Dear Ines,

Your growth of GaAs(001) runs at 580 °C and one monolayer per second. Suppose you change one thing at a time: the growth rate, the temperature, the stiffness of the surface, the way material arrives, or the state of the shutter. In each case, does the wavelength that separates deposition roughness from diffusion roughness go up or down, by how much, and what happens to the height spectrum on either side of it?

I answer for a model (001) surface at your temperature and rate. Its other parameters are assumed, so the numbers below are the model's.

THE MODEL

Let h(x, t) be the height measured from its moving average. On a periodic square of area A, I define the mode amplitude and the spectrum by

h_q = A^(−1/2) ∫ d²x h exp(−iq·x),   S(q) = ⟨|h_q|²⟩,   q = 2π/λ,

with q ≠ 0. The surface is built of units, each filling a cell of side a and height b, so a unit has volume Ω = a²b. A monolayer is one unit per cell. I take a = 0.4 nm and b = 0.3 nm, both assumed.

Five premises define the model. Slopes are small and wavelengths are long compared with a. Every arriving unit stays. Mobile units wander independently with diffusivity D_s. Detachment from steps holds their mean coverage at θ, whatever the growth rate. The surface current follows the gradient of the chemical potential, with no further current caused by growth on a slope. At your temperature I assume D_s = 10000 nm²/s and θ = 0.01.

Deposition noise comes first. With R monolayers per second, units land at random and independently at R/a² per area and time. Each landing changes h_q by Ω exp(−iq·x)/√A. The random phases average to zero, and the mean squares add up to Ω²(R/a²) dt in a time dt. Calling this 2D dt gives

D = a²b²R/2.

Diffusion noise comes from displacements. If a mobile unit moves by δ along q, its contribution to h_q changes by −iqδ Ω exp(−iq·x)/√A to first order in δ. The mean square of δ is 2D_s dt, and there are θA/a² mobile units. The sum is 2D_c q² dt with

D_c = a²b²θD_s.

The factor q² is there because a displacement moves volume without adding any.

Relaxation comes from capillarity. With an isotropic stiffness γ, the chemical potential is μ = −Ωγ∇²h, and the current of units is −(θD_s/a²kT)∇μ, where k is Boltzmann's constant. Volume conservation then gives

∂h/∂t = −K∇⁴h + noise,   K = D_c γ/(kT).

I assume γ = 3 eV/nm². The model then has K = 58.8 nm⁴/s.

THE SPECTRUM AND ITS CROSSOVER

During dt, relaxation multiplies h_q by 1 − Kq⁴dt, and the two independent noises add 2(D + D_c q²)dt to its mean square. Therefore

dS/dt = −2Kq⁴S + 2(D + D_c q²).

Setting the left side to zero gives the stationary spectrum

S(q) = D/(Kq⁴) + D_c/(Kq²).

The second term equals kT/(γq²). This is the equilibrium spectrum of a surface with stiffness γ, as equipartition gives it. The first term is the price of growing. The terms are equal at q² = D/D_c, that is, at the wavelength

Λ = 2π√(D_c/D) = 2π√(2D_sθ/R).

In terms of wavelength, the whole result reads

S = (kT/γ)(λ/2π)² [1 + (λ/Λ)²].

The 1 in the bracket is diffusion noise and (λ/Λ)² is deposition noise. At λ = Λ each supplies half of S. At 3Λ deposition supplies nine tenths, and at Λ/3 it supplies one tenth. The local exponent p in S ∝ q^(−p) is

p = 2 + 2D/(D + D_c q²),

so it passes from 2 at short wavelengths through 3 at Λ to 4 at long ones.

For the reference conditions Λ = 88.9 nm. I shall follow the spectrum at two fixed wavelengths, 10 nm on the short side and 150 nm on the long side.

The stationary state takes time. From a flat start at t = 0, the equation for S gives

S(q, t) = S(q)[1 − exp(−t/τ)],   τ = 1/(2Kq⁴).

In the model τ is 0.0546 s at 10 nm, 340 s at Λ and 2760 s at 150 nm. The bracket multiplies both noise contributions alike. Their ratio is therefore (λ/Λ)² at any age of a film that started flat, even before the spectrum is stationary. Unless I name a time, the changes below compare stationary spectra.

CHANGE 1: THE GROWTH RATE FALLS TO ONE QUARTER

Reasoning. Fewer arrivals per second mean weaker deposition noise. Hops and capillarity do not notice, because the mobile coverage is set by detachment. Diffusion noise can therefore hold its own up to longer wavelengths, and Λ must rise. The spectrum must fall, mainly on the long side.

Calculation. Λ varies as R^(−1/2), so a rate of 0.25 monolayers per second doubles it to 178 nm. At fixed λ the spectrum changes by the factor

[1 + (λ/Λ)²/4] / [1 + (λ/Λ)²],

where Λ is the reference value. This is 0.991 at 10 nm and 0.445 at 150 nm. At the old crossover it is 5/8: the diffusion half stays and three quarters of the deposition half disappear.

The time τ does not contain R. Slower growth thus lowers the long-wave plateau without making the surface reach it sooner in seconds. Counted in deposited layers, the surface reaches it four times sooner.

CHANGE 2: THE TEMPERATURE RISES BY 20 K

Reasoning. Heating leaves the arrival noise alone and speeds up mobile matter. More hops mean more diffusion noise, so Λ rises. What S does is less obvious, because more hops also mean faster smoothing. For diffusion noise the two effects cancel except for the factor kT/γ, which rises with T at fixed γ. For deposition noise there is nothing to cancel the faster smoothing. I therefore expect heating to roughen the short waves slightly and to smooth the long ones.

Calculation. I assume that D_sθ is thermally activated with energy E = 2 eV and that γ stays fixed. Going from T to T′ multiplies D_sθ by

f = exp[(E/k)(1/T − 1/T′)] = 1.86.

The crossover grows by √f, to 121 nm. For a small change the rule is d ln Λ/dT = E/(2kT²), here 1.59 percent per kelvin.

With r = T′/T the spectrum changes by the factor

r[1 + (λ/Λ)²/f] / [1 + (λ/Λ)²].

It is 1.018 at 10 nm and 0.672 at 150 nm, so the sign does reverse between them. Setting the factor to one gives the wavelength at which heating has no effect on S:

λ₀ = Λ√[(r − 1)/(1 − r/f)] = 20.3 nm.

The root is real because f > r > 1 here. Below λ₀ the hotter surface has the larger S, and above λ₀ it has the smaller one. Note that λ₀ differs from Λ: the first marks a change of sign in the response, the second an equality of two noises.

The same formula tells you how to cancel the shift of Λ. Since Λ depends on D_sθ/R, the rate has to rise by the factor f as well, to 1.86 monolayers per second.

CHANGE 3: THE STIFFNESS DOUBLES

Reasoning. Suppose γ doubles while D_s and θ stay as they are. It is tempting to say that stronger relaxation helps diffusion against deposition and pushes Λ upward. But relaxation damps a bump without asking which noise made it. Both parts of the spectrum should shrink together, and Λ should stay put.

Calculation. K doubles, while D and D_c are unchanged. Λ contains no K and remains 88.9 nm. The stationary spectrum is halved at every wavelength covered by the model.

Time matters here. A film that started flat has at first S ≈ 2(D + D_c q²)t, which contains no K. With τ the reference relaxation time, the ratio of the stiff to the reference spectrum at age t is

[1 − exp(−2t/τ)] / {2[1 − exp(−t/τ)]} = [1 + exp(−t/τ)]/2.

It starts at 1 and ends at 1/2. After 600 s of growth it is 0.902 at 150 nm. At 10 nm it is 0.500. A comparison of young films would therefore show the stiffness on the short side first.

CHANGE 4: THE UNITS ARRIVE IN GROUPS OF FOUR

Reasoning. Keep the mean rate at one monolayer per second, but let four units land together, within a distance short compared with λ. The supply is the same, yet it comes in fewer and larger portions. Larger portions make a noisier sum, so deposition noise grows and Λ falls. Once landed, the units wander separately, and D_s, θ and K keep their values.

Calculation. The landing events are four times rarer, and each carries four times the volume. The mean square changes by 4²/4 = 4, so D is multiplied by 4. The crossover is halved, to 44.4 nm. The spectrum changes by the factor

[1 + 4(λ/Λ)²] / [1 + (λ/Λ)²],

which is 1.04 at 10 nm and 3.22 at 150 nm.

This change separates noise from growth rate. Changes 1 and 4 both act on D alone, but change 4 leaves the mean thickness per second as it was. Grouping by four combined with a quarter of the rate would restore the reference spectrum, because D depends on their product.

CHANGE 5: THE SHUTTER CLOSES

Reasoning. With R = 0 there is no deposition noise at all, and the stationary crossover moves to infinite wavelength. The surface cannot follow at once. It still carries the long waves made during growth, and these relax at the rate 2Kq⁴. Short waves should reach equilibrium first, with the boundary moving outward as time passes.

Calculation. Start from the stationary growing surface and set D = 0 in the equation for S at t = 0. The solution is

S(q, t) = D_c/(Kq²) + [D/(Kq⁴)] exp(−2Kq⁴t),

where D is the value before closing. After 60 s, the fraction of the deposition part that survives is 0.838 at the old Λ. At half that wavelength the decay rate is sixteen times larger, and 0.0596 survives.

To find the moving boundary Λ(t), set the two terms equal. With w = [Λ(t)/Λ]⁴ and X = t/τ(Λ), the condition is

√w exp(−X/w) = 1,   hence   w ln w = 2X.

Writing this as (ln w) exp(ln w) = 2X gives ln w = W(2X), where W is the Lambert function defined by W exp W = its argument, on its positive branch. Thus

Λ(t) = Λ exp[W(2X)/4].

After 60 s the boundary stands at 95.0 nm. It has moved up by 6.96 percent. In the long run the spectrum falls by the factor 1/[1 + (λ/Λ)²], which is 0.260 at 150 nm.

THE ANSWERS SIDE BY SIDE

Each line gives the new stationary Λ, then the factor on S at 10 nm, then the factor on S at 150 nm.

Rate to one quarter: 178 nm; 0.991; 0.445.
Temperature up by 20 K: 121 nm; 1.018; 0.672.
Stiffness doubled: 88.9 nm; 1/2; 1/2.
Groups of four: 44.4 nm; 1.04; 3.22.
Shutter closed: infinite; 0.987; 0.260.

For any other change, ask two questions in this order. Does it alter the ratio of hop noise to arrival noise? If so, Λ moves as the square root of that ratio. Does it alter K? If so, the waiting time τ changes, and the stationary spectrum changes if D/K or D_c/K does, but Λ responds only if D_c/D has changed too. Heating does both. Its effect on S has two signs because, at fixed γ, it raises D_c/K = kT/γ but lowers D/K.

The plot below shows the factor on the stationary S against wavelength for each of the five changes, including a temperature rise of 20 K, with everything else held at its reference value; for the closed shutter it is the factor reached in the long run. The stiffness curve is flat, whereas the other four lie close to 1 at short wavelengths and fan out towards long ones.

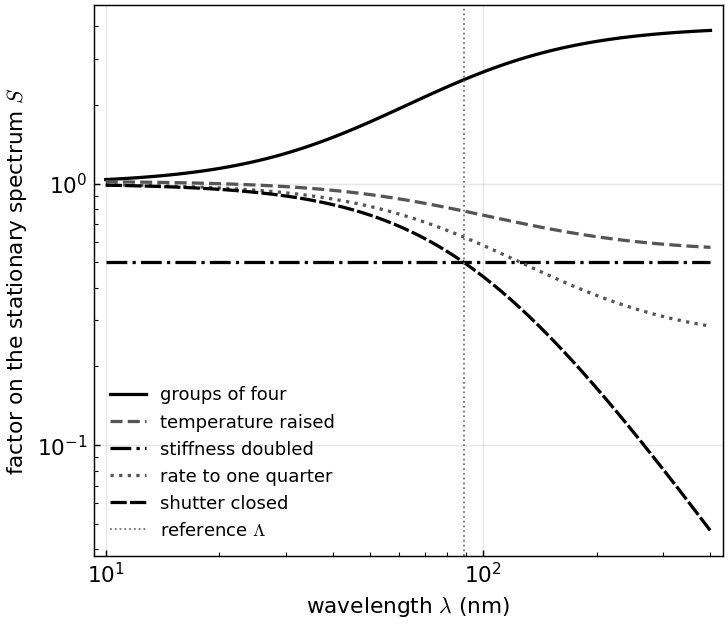

Henrik